# Plan: find the barrier's mass from the kink

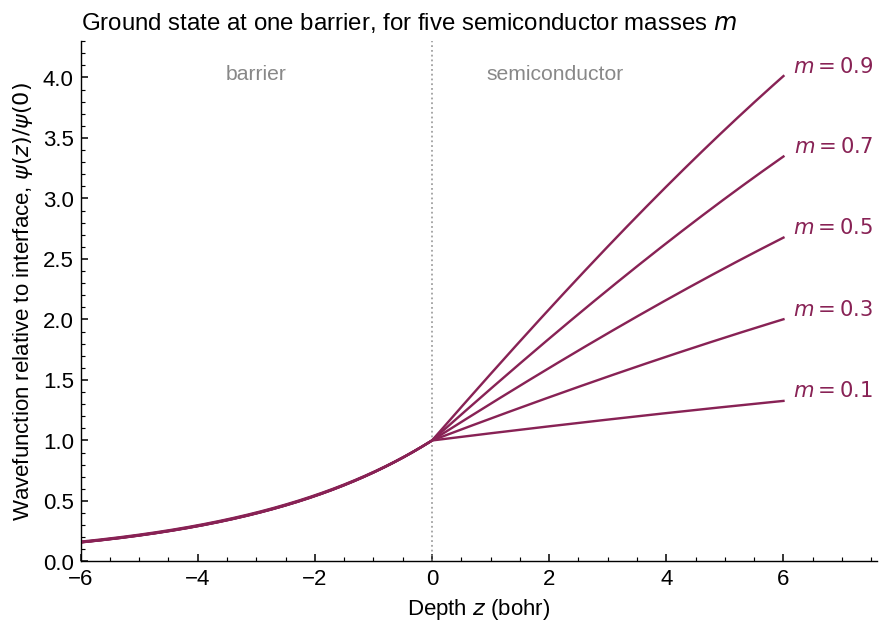

These are calculated ground states of one electron, pressed by a uniform field against a finite barrier. The barrier's own mass, $m_b$, isn't printed, but the curves contain it.

**Read it.** At the dotted line, $\psi'/\text{mass}$ must be continuous, so the slope on the right divided by the slope on the left is $m/m_b$. Find the curve that crosses without a kink: its label is $m_b$, in electron masses.

**Why the tail isn't enough.** On the left, $\psi$ decays as $e^{\kappa z}$. It has fallen to about 0.16 at $z=-6$, so $\kappa\approx\ln(1/0.16)/6\approx0.31$ per bohr. In atomic units $\kappa^2=2m_b(V_0-E)$, with barrier height $V_0$ and electron energy $E$. A heavier, lower barrier could leave the same tail.

**Next calculation.** Double $m_b$ and lower $V_0$ until $V_0-E$ is halved, separately for each $m$. The left side should stay put, while every starting slope on the right halves. For $m=0.9$ it should drop from about 0.55 to 0.28 per bohr, below $\kappa$, so even the top curve would now bend downward at the interface.

**Then test the method blind.** Have a partner hide a new $m_b$ and $V_0$. Get $m_b$ from the kink first, then $V_0-E$ from the tail.